# Isolated-atom energies and heats of formation in MNDO-type methods

## 1. Premises and conventions

**P1 (valence Hamiltonian).** The Born–Oppenheimer separation is used, and spin–orbit coupling is left out. The atoms considered are H and B to F. Hydrogen carries one real $s$ orbital. Each of the other atoms carries one $s$ orbital and three real $p$ orbitals, written $x,y,z$, and its nucleus and inner electrons form a fixed core. The basis is treated as orthonormal, and the valence electrons have the Hamiltonian

$$\hat H=\sum_{\mu\nu}\sum_\sigma t_{\mu\nu}\,a^\dagger_{\mu\sigma}a_{\nu\sigma}+\frac12\sum_{\mu\nu\lambda\rho}\sum_{\sigma\tau}(\mu\nu|\lambda\rho)\,a^\dagger_{\mu\sigma}a^\dagger_{\lambda\tau}a_{\rho\tau}a_{\nu\sigma}+V_{cc}.\tag{1}$$

Here $\sigma,\tau$ label spins and $t_{\mu\nu}$ is the one-electron matrix. In the repulsion integral $(\mu\nu|\lambda\rho)$ the first pair of orbitals belongs to one electron and the second pair to the other. The integral is unchanged by a swap within either pair or a swap of the two pairs. It is set to zero unless $\mu,\nu$ share an atom and $\lambda,\rho$ share an atom (neglect of diatomic differential overlap). The term $V_{cc}$ holds the core–core repulsions and any dispersion energy given as a function of the nuclear positions.

**P2 (one-centre parameters).** The Hamiltonian of a single atom is invariant under rotations and inversion. Its diagonal one-electron elements are $U_{ss}$ and $U_{pp}$, and its repulsion integrals are named

$$g_{ss}=(ss|ss),\qquad g_{sp}=(ss|xx),\qquad h_{sp}=(sx|sx),$$

$$g_{pp}=(xx|xx),\qquad g_{p2}=(xx|yy),\qquad h_{pp}=(xy|xy).$$

We take $g_{pp}>g_{p2}$. An atom has the same one-centre parameters when it is free and when it is bound.

**P3 (separated atoms).** Every term of (1) that involves two or more centres tends to zero when all interatomic distances tend to infinity. This covers the resonance integrals, the attraction to other cores, the two-centre repulsions, $V_{cc}$ and any orthogonalisation corrections to $t_{\mu\nu}$.

**P4 (model energies).** The molecule M is neutral, has a closed shell and contains $N$ atoms. Its total energy $E_{\rm tot}$ is the expectation value of (1), including $V_{cc}$, in the self-consistent determinant at the equilibrium geometry. The isolated-atom energy $E_{\rm isol}(A)$ is the lowest eigenvalue of (1) within the fixed configuration of atom A. This configuration is $s^1$ for H and $s^2p^m$, with $m=1,\dots,5$, for B to F.

**P5 (thermal motion).** The molecule and the free atoms are ideal gases and stay in their lowest electronic terms. Translation is classical. The molecule rotates as a classical rigid rotor with $r$ degrees of freedom, where $r=2$ if it is linear and $r=3$ otherwise. It has $3N-3-r$ independent quantum harmonic vibrations.

**P6 (atomic heats of formation).** The standard heats of formation $\Delta_fH(A,T)$ of the gaseous atoms are inputs. They refer to the same reference states of the elements as the heat of formation of M. The reference temperature is $T_0$ = 298.15 K.

Sums over A run over all $N$ atoms of the molecule, so an element is counted as often as it occurs. Angular momenta are in units of $\hbar$. From Section 7 on, all energies in formulas are molar, and 1 eV per particle corresponds to 96.485 kJ/mol.

## 2. One-centre integrals allowed by symmetry

Let $i,j,k,l$ run over $x,y,z$. Inversion changes the sign of each $p$ orbital and leaves $s$ unchanged, so every one-centre integral with an odd number of $p$ orbitals vanishes.

Under rotations the $p$ orbitals transform as the components of a vector. By P2, an integral with two $p$ indices is therefore an isotropic tensor of rank two, which is a multiple of $\delta_{ij}$:

$$t_{ij}=U_{pp}\delta_{ij},\qquad (ss|ij)=g_{sp}\delta_{ij},\qquad (si|sj)=h_{sp}\delta_{ij}.\tag{2}$$

An isotropic tensor of rank four is a linear combination of $\delta_{ij}\delta_{kl}$, $\delta_{ik}\delta_{jl}$ and $\delta_{il}\delta_{jk}$. The symmetry of $(ij|kl)$ under $i\leftrightarrow j$ makes the last two coefficients equal. Evaluating $(xx|yy)$ and $(xy|xy)$ identifies the coefficients:

$$(ij|kl)=g_{p2}\,\delta_{ij}\delta_{kl}+h_{pp}\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).\tag{3}$$

Setting all four indices equal gives $g_{pp}=g_{p2}+2h_{pp}$, that is

$$h_{pp}=\tfrac12\,(g_{pp}-g_{p2})>0.\tag{4}$$

Five of the six repulsion integrals of P2 are thus independent.

## 3. Contribution of the closed $s$ shell

Every determinant of $s^2p^m$ contains the $s$ orbital with both spins. By the Slater–Condon rules this pair contributes its two one-electron energies and one Coulomb repulsion, $2U_{ss}+g_{ss}$. There is no exchange term within the pair, because its spins are opposite.

A $p$ electron has a Coulomb interaction with both $s$ electrons and an exchange interaction with the one of equal spin. By (2) it therefore sees the effective one-electron matrix

$$t_{ij}+2(ss|ij)-(si|sj)=(U_{pp}+2g_{sp}-h_{sp})\,\delta_{ij}.$$

This matrix is a multiple of the identity, so it adds the same energy to every state of the configuration. Within $s^2p^m$ the Hamiltonian is consequently

$$\hat H=2U_{ss}+g_{ss}+m\,(U_{pp}+2g_{sp}-h_{sp})+\hat V_{pp},\qquad \hat V_{pp}=\sum_{a<b}\hat v_{ab},\tag{5}$$

where $a,b$ number the $p$ electrons and $\hat v_{ab}$ is their repulsion.

## 4. Repulsion within the $p$ shell

**Operator form for one pair.** In the basis of products in which electron 1 occupies the first orbital and electron 2 the second, the repulsion has the elements $\langle ik|\hat v_{12}|jl\rangle=(ij|kl)$. Define two operators by

$$\langle ik|\hat P|jl\rangle=\delta_{il}\delta_{jk},\qquad \langle ik|\hat K|jl\rangle=\delta_{ik}\delta_{jl}.$$

The operator $\hat P$ swaps the spatial orbitals of the two electrons. Equation (3) becomes

$$\hat v_{12}=g_{p2}+h_{pp}\,(\hat P+\hat K).\tag{6}$$

In the real $p$ basis the orbital angular momentum has the elements $(\ell_n)_{ij}=-\mathrm i\,\epsilon_{nij}$, with $\epsilon_{nij}$ the Levi-Civita symbol. Contracting two such symbols gives

$$\langle ik|\boldsymbol\ell_1\cdot\boldsymbol\ell_2|jl\rangle=-\sum_n\epsilon_{nij}\epsilon_{nkl}=\delta_{il}\delta_{jk}-\delta_{ik}\delta_{jl}.$$

Hence $\boldsymbol\ell_1\cdot\boldsymbol\ell_2=\hat P-\hat K$, and $\hat P+\hat K=2\hat P-\boldsymbol\ell_1\cdot\boldsymbol\ell_2$.

The operator that swaps the two spins is $\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2$, since this equals $+1$ on a triplet and $-1$ on a singlet. A swap of both space and spin changes the sign of an electronic wave function. On such functions, therefore, $\hat P=-\tfrac12-2\,\mathbf s_1\cdot\mathbf s_2$, and (6) turns into

$$\hat v_{12}=g_{p2}-h_{pp}\,\bigl(1+4\,\mathbf s_1\cdot\mathbf s_2+\boldsymbol\ell_1\cdot\boldsymbol\ell_2\bigr).\tag{7}$$

**Sum over pairs.** There are $m(m-1)/2$ pairs. Each electron has $\mathbf s^2=\tfrac34$ and $\boldsymbol\ell^2=2$. Squaring the total spin and the total orbital angular momentum gives, in a term with quantum numbers $S$ and $L$,

$$\sum_{a<b}\mathbf s_a\cdot\mathbf s_b=\tfrac12\Bigl[S(S+1)-\tfrac34m\Bigr],\qquad \sum_{a<b}\boldsymbol\ell_a\cdot\boldsymbol\ell_b=\tfrac12\bigl[L(L+1)-2m\bigr].$$

Insert these in the sum of (7). The parts of the coefficient of $h_{pp}$ that contain neither $S$ nor $L$ add up to $-\tfrac12m(m-1)+\tfrac32m+m=\tfrac12m(6-m)$. The eigenvalues of $\hat V_{pp}$ are then

$$V_{pp}=\tfrac12m(m-1)\,g_{p2}+b\,h_{pp},\qquad b=\tfrac12m(6-m)-2S(S+1)-\tfrac12L(L+1).\tag{8}$$

**Lowest term.** For the terms of $p^m$ that the Pauli principle allows, (8) gives the following values.

| $m$ | Terms | $b$, in the same order |
|---|---|---|
| 1 or 5 | $^2P$ | $0$ |
| 2 or 4 | $^3P,\ ^1D,\ ^1S$ | $-1,\ 1,\ 4$ |
| 3 | $^4S,\ ^2D,\ ^2P$ | $-3,\ 0,\ 2$ |

Because $h_{pp}>0$, the lowest term is the one with the smallest $b$. In each row this is the term of highest spin, so Hund's first rule follows for these configurations from P2. Write its coefficient as $b=-w_m$, with $w_m=0,1,3,1,0$ for $m=1,\dots,5$. For $m=2$ and $m=4$ the next term, $^1D$, lies $2h_{pp}$ higher.

## 5. Isolated-atom energies

Combining (5) and (8), and removing $h_{pp}$ by (4), gives

$$\boxed{E_{\rm isol}=2U_{ss}+mU_{pp}+g_{ss}+2m\,g_{sp}-m\,h_{sp}+\frac{m(m-1)+w_m}{2}\,g_{p2}-\frac{w_m}{2}\,g_{pp}}\tag{9}$$

Hydrogen has a single electron and no repulsion, so $E_{\rm isol}(\mathrm H)=U_{ss}$. For the other atoms the coefficients of the parameters are as follows.

| Atom | Term | $U_{ss}$ | $U_{pp}$ | $g_{ss}$ | $g_{sp}$ | $h_{sp}$ | $g_{p2}$ | $g_{pp}$ |
|---|---|---|---|---|---|---|---|---|
| B | $^2P$ | 2 | 1 | 1 | 2 | $-1$ | 0 | 0 |
| C | $^3P$ | 2 | 2 | 1 | 4 | $-2$ | $3/2$ | $-1/2$ |
| N | $^4S$ | 2 | 3 | 1 | 6 | $-3$ | $9/2$ | $-3/2$ |
| O | $^3P$ | 2 | 4 | 1 | 8 | $-4$ | $13/2$ | $-1/2$ |
| F | $^2P$ | 2 | 5 | 1 | 10 | $-5$ | 10 | 0 |

In particular, with each element's own parameters,

$$E_{\rm isol}(\mathrm C)=2U_{ss}+2U_{pp}+g_{ss}+4g_{sp}-2h_{sp}+\tfrac32g_{p2}-\tfrac12g_{pp},\tag{10}$$

$$E_{\rm isol}(\mathrm O)=2U_{ss}+4U_{pp}+g_{ss}+8g_{sp}-4h_{sp}+\tfrac{13}2g_{p2}-\tfrac12g_{pp}.\tag{11}$$

**The same energies from single determinants.** Each configuration has one term of highest spin. A determinant with the largest possible spin projection belongs entirely to that term, so its energy is $E_{\rm isol}$. For a determinant of basis spin orbitals $u$, with spins $\sigma_u$, the Slater–Condon rules give

$$E=\sum_u t_{uu}+\sum_{u<v}\bigl[(uu|vv)-\delta_{\sigma_u\sigma_v}(uv|uv)\bigr]+V_{cc},\tag{12}$$

where $V_{cc}=0$ for a single atom.

For carbon, put one spin-up electron in $x$ and one in $y$. This pair contributes $g_{p2}-h_{pp}=\tfrac32g_{p2}-\tfrac12g_{pp}$, as in (10). The negative coefficient of $g_{pp}$ thus comes from the exchange integral through (4), although no $p$ orbital is doubly occupied.

For oxygen, fill $x$ twice and put one spin-up electron in each of $y$ and $z$. Of the six pairs, one lies within $x$, five join different orbitals, and three of those five have parallel spins. Their sum is $g_{pp}+5g_{p2}-3h_{pp}=\tfrac{13}2g_{p2}-\tfrac12g_{pp}$, as in (11).

## 6. The model atomisation energy

Form one determinant from the occupied spin orbitals of all $N$ atoms, each in its lowest term, and let the distances grow. In (12), a pair with $u$ and $v$ on different atoms contributes two-centre integrals, which vanish by P3. The term $V_{cc}$ vanishes too, and each $t_{uu}$ tends to its one-centre value. What remains is the sum of the atomic expressions, $\sum_AE_{\rm isol}(A)$.

The molecule and its separated atoms are therefore described by one Hamiltonian with one zero of energy. Their difference is the model atomisation energy

$$D=\sum_AE_{\rm isol}(A)-E_{\rm tot},\tag{13}$$

which is positive when the molecule lies below its atoms.

This difference does not depend on the zero of the one-electron energies. Adding a constant $\eta$ to every $t_{\mu\mu}$, with all other elements fixed, adds $\eta$ times the electron number to (1). The neutral molecule has as many valence electrons as its neutral atoms together, so both terms of (13) shift equally.

## 7. The thermochemical cycle

Enthalpy is a state function (Hess's law). The gaseous atoms can be reached from the elements directly, with the enthalpy change $\sum_A\Delta_fH(A,T)$. They can also be reached by first forming M and then atomising it, with the atomisation enthalpy $\Delta_{\rm at}H(T)$. Equating the two paths gives

$$\Delta_fH(\mathrm M,T)=\sum_A\Delta_fH(A,T)-\Delta_{\rm at}H(T).\tag{14}$$

Let $D_e$ be the depth of the molecule's Born–Oppenheimer minimum below the separated atoms in their lowest terms, and measure energies from those atoms at rest. Let $\theta=H(T)-H(0)$ be the thermal enthalpy of a species, and let $E_{\rm ZPV}$ be the zero-point vibrational energy of M. The enthalpy of the molecule is then $-D_e+E_{\rm ZPV}+\theta_{\rm M}$, and that of the atoms is $\sum_A\theta_A$. Subtracting the first from the second,

$$\Delta_{\rm at}H(T)=D_e-\Gamma(T),\qquad \Gamma(T)=E_{\rm ZPV}+\theta_{\rm M}(T)-\sum_A\theta_A(T).\tag{15}$$

## 8. Zero-point and thermal terms

For an ideal gas whose one-particle partition function $q$ is measured from its lowest level, the molar thermal energy is $RT^2(\partial\ln q/\partial T)_V$. Adding $pV=RT$ gives

$$\theta=RT^2\Bigl(\frac{\partial\ln q}{\partial T}\Bigr)_V+RT.\tag{16}$$

By P5, $q$ is a product of independent factors, so their contributions to (16) add.

- Translation has $q\propto T^{3/2}$ and contributes $\tfrac32RT$.
- Rotation has $q\propto T^{r/2}$ and contributes $\tfrac r2RT$.
- The lowest electronic term has the constant degeneracy $(2S+1)(2L+1)$ in an atom and is nondegenerate in the molecule. It contributes nothing to the derivative.
- A vibration of wavenumber $\tilde\nu_k$ has the molar quantum $\varepsilon_k=2\pi\hbar cN_A\tilde\nu_k$. The geometric series over its levels gives $q=(1-e^{-\varepsilon_k/RT})^{-1}$, which contributes $\varepsilon_k/(e^{\varepsilon_k/RT}-1)$.

An atom has neither rotations nor vibrations, and the lowest level of each vibration lies $\varepsilon_k/2$ above the minimum. Therefore

$$\theta_A=\tfrac52RT,\qquad \theta_{\rm M}=\frac{5+r}{2}RT+\sum_k\frac{\varepsilon_k}{e^{\varepsilon_k/RT}-1},\qquad E_{\rm ZPV}=\frac12\sum_k\varepsilon_k.\tag{17}$$

Insert (17) in (15) and use $\tfrac12+1/(e^\xi-1)=\tfrac12\coth(\xi/2)$:

$$\Gamma(T)=\sum_k\frac{\varepsilon_k}{2}\coth\frac{\varepsilon_k}{2RT}-\frac{5N-5-r}{2}\,RT.\tag{18}$$

## 9. Heat of formation in the two conventions

To use (14), one must state which physical quantity the model energy $D$ represents. This choice is part of the definition of a parameter set.

**Implicit convention (MNDO, AM1, PM3, OM1, OM2, OM3).** The parameters are defined so that $D$ represents the atomisation enthalpy at the reference temperature, $D=\Delta_{\rm at}H(T_0)$. Equations (13) and (14) give

$$\boxed{\Delta_fH(\mathrm M,T_0)=E_{\rm tot}-\sum_AE_{\rm isol}(A)+\sum_A\Delta_fH(A,T_0)}\tag{19}$$

By (15), this $D$ stands for $D_e-\Gamma(T_0)$. The zero-point and thermal terms are already contained in it, and adding $\Gamma(T_0)$ to (19) would count them twice.

**Explicit convention (ODM2, ODM3).** The parameters are defined so that $D$ represents the well depth, $D=D_e$. Equations (13) to (15) give

$$\boxed{\Delta_fH(\mathrm M,T)=E_{\rm tot}-\sum_AE_{\rm isol}(A)+\sum_A\Delta_fH(A,T)+E_{\rm ZPV}+\theta_{\rm M}(T)-\sum_A\theta_A(T)}\tag{20}$$

The thermal enthalpies of the atoms are subtracted because the inputs $\Delta_fH(A,T)$ already describe atoms at temperature $T$.

Two parameter sets, one of each kind, that use the same atomic heats of formation give the same $\Delta_fH(\mathrm M,T_0)$ if

$$D_{\rm implicit}=D_{\rm explicit}-\Gamma(T_0).\tag{21}$$

Equation (9) holds under P1, P2 and P4. Equation (19) needs in addition P3, P6 and the implicit convention. Equation (20), evaluated with (17), holds under P1 to P6 and the explicit convention.

## 10. Numerical illustration: a model of CO₂

Take a linear O–C–O molecule at $T_0$. All one-centre parameters, the total energy, the wavenumbers and the atomic heats of formation in this section are assumed values, so the results belong to this model.

**Step 1: isolated atoms.** The assumed one-centre parameters, in eV, are:

| Atom | $U_{ss}$ | $U_{pp}$ | $g_{ss}$ | $g_{sp}$ | $h_{sp}$ | $g_{pp}$ | $g_{p2}$ |
|---|---|---|---|---|---|---|---|
| C | −52 | −39 | 12 | 11.5 | 2.4 | 11 | 10 |
| O | −100 | −78 | 15.5 | 14.5 | 4 | 14.5 | 13 |

Equation (4) gives $h_{pp}$ = 0.50 eV for carbon and 0.75 eV for oxygen. The parts of (10) and (11), in eV, are:

| Part | C ($m=2$) | O ($m=4$) |
|---|---|---|
| One-electron, $2U_{ss}+mU_{pp}$ | -182.00 | -512.00 |
| Repulsion within $s$, $g_{ss}$ | 12.00 | 15.50 |
| Between $s$ and $p$, $m(2g_{sp}-h_{sp})$ | 41.20 | 100.00 |
| Repulsion within $p$, $V_{pp}$ | 9.50 | 77.25 |
| $E_{\rm isol}$ | -119.30 | -319.25 |

The separated atoms have $E_{\rm isol}(\mathrm C)+2E_{\rm isol}(\mathrm O)$ = -757.80 eV.

**Step 2: atomisation energy.** With an assumed total energy $E_{\rm tot}$ = −774.6 eV, equation (13) gives $D$ = 16.80 eV, or 1621.0 kJ/mol.

**Step 3: atomic heats of formation.** The assumed values are 720 kJ/mol for carbon and 250 kJ/mol for oxygen. Their sum over the three atoms is 1220.0 kJ/mol.

**Step 4: zero-point and thermal terms.** With $N=3$ and $r=2$ there are four vibrations. Their assumed wavenumbers and their contributions per mode are:

| Mode | Number | $\tilde\nu_k$ (cm⁻¹) | $\varepsilon_k/2$ (kJ/mol) | Thermal part (kJ/mol) |
|---|---|---|---|---|
| Bend | 2 | 670 | 4.01 | 0.33 |
| Symmetric stretch | 1 | 1350 | 8.07 | 0.024 |
| Antisymmetric stretch | 1 | 2400 | 14.36 | 2.7 × 10⁻⁴ |

With $RT_0$ = 2.479 kJ/mol, equation (17) gives $E_{\rm ZPV}$ = 30.44 kJ/mol and $\theta_{\rm M}$ = 9.36 kJ/mol. The three atoms have $\sum_A\theta_A=\tfrac{15}2RT_0$ = 18.59 kJ/mol. By (15), $\Gamma(T_0)$ = 21.2 kJ/mol.

The molar energy $\Gamma(T)=E_{\rm ZPV}+\theta_{\rm M}-\sum_A\theta_A$ and its three parts are plotted against temperature, with the assumed wavenumbers held fixed. At low temperature $\Gamma$ approaches $E_{\rm ZPV}$, and it falls on heating because the thermal enthalpy of the three free atoms grows faster than that of the molecule. At $T_0$ the thermal terms offset 9.2 kJ/mol of the zero-point energy, which remains the largest of the three parts.

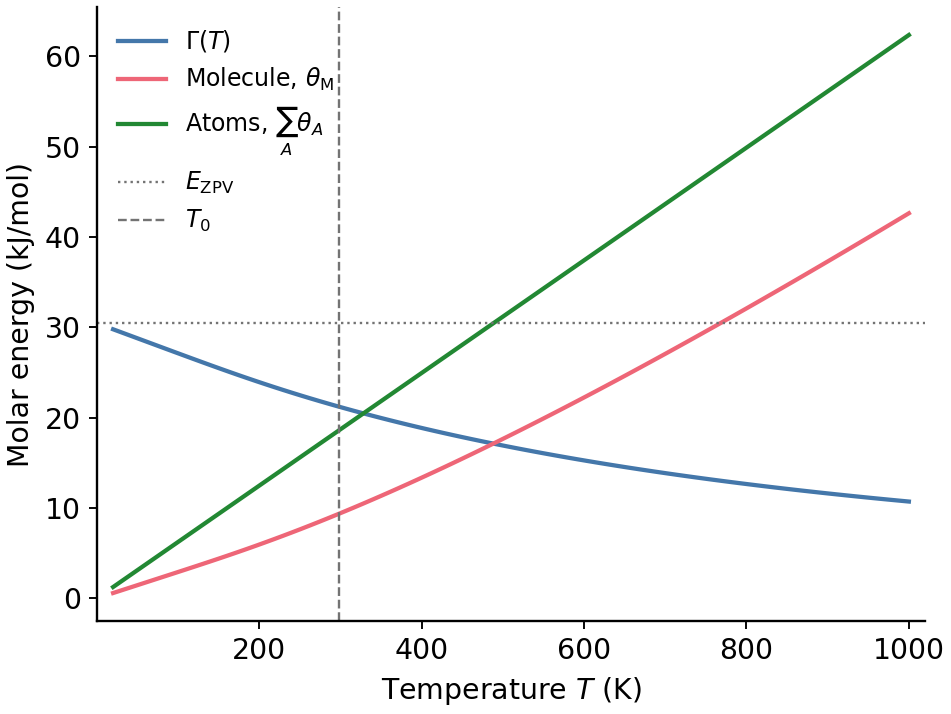

**Step 5: heat of formation.** If the assumed energies are read in the implicit convention, (19) subtracts $D$ from the sum of Step 3:

$\Delta_fH(\mathrm{CO_2},T_0)$ = **-401.0 kJ/mol** (implicit convention).

If the same energies are read in the explicit convention, (20) adds $\Gamma(T_0)$ to this value:

$\Delta_fH(\mathrm{CO_2},T_0)$ = **-379.7 kJ/mol** (explicit convention).

Formation of the model molecule is exothermic in both readings, and the explicit value is the higher one because $\Gamma(T_0)>0$. By (21), an implicit parameter set with the same isolated-atom energies reproduces the explicit value if its total energy is higher by 0.22 eV per molecule, that is, if $E_{\rm tot}$ = -774.38 eV.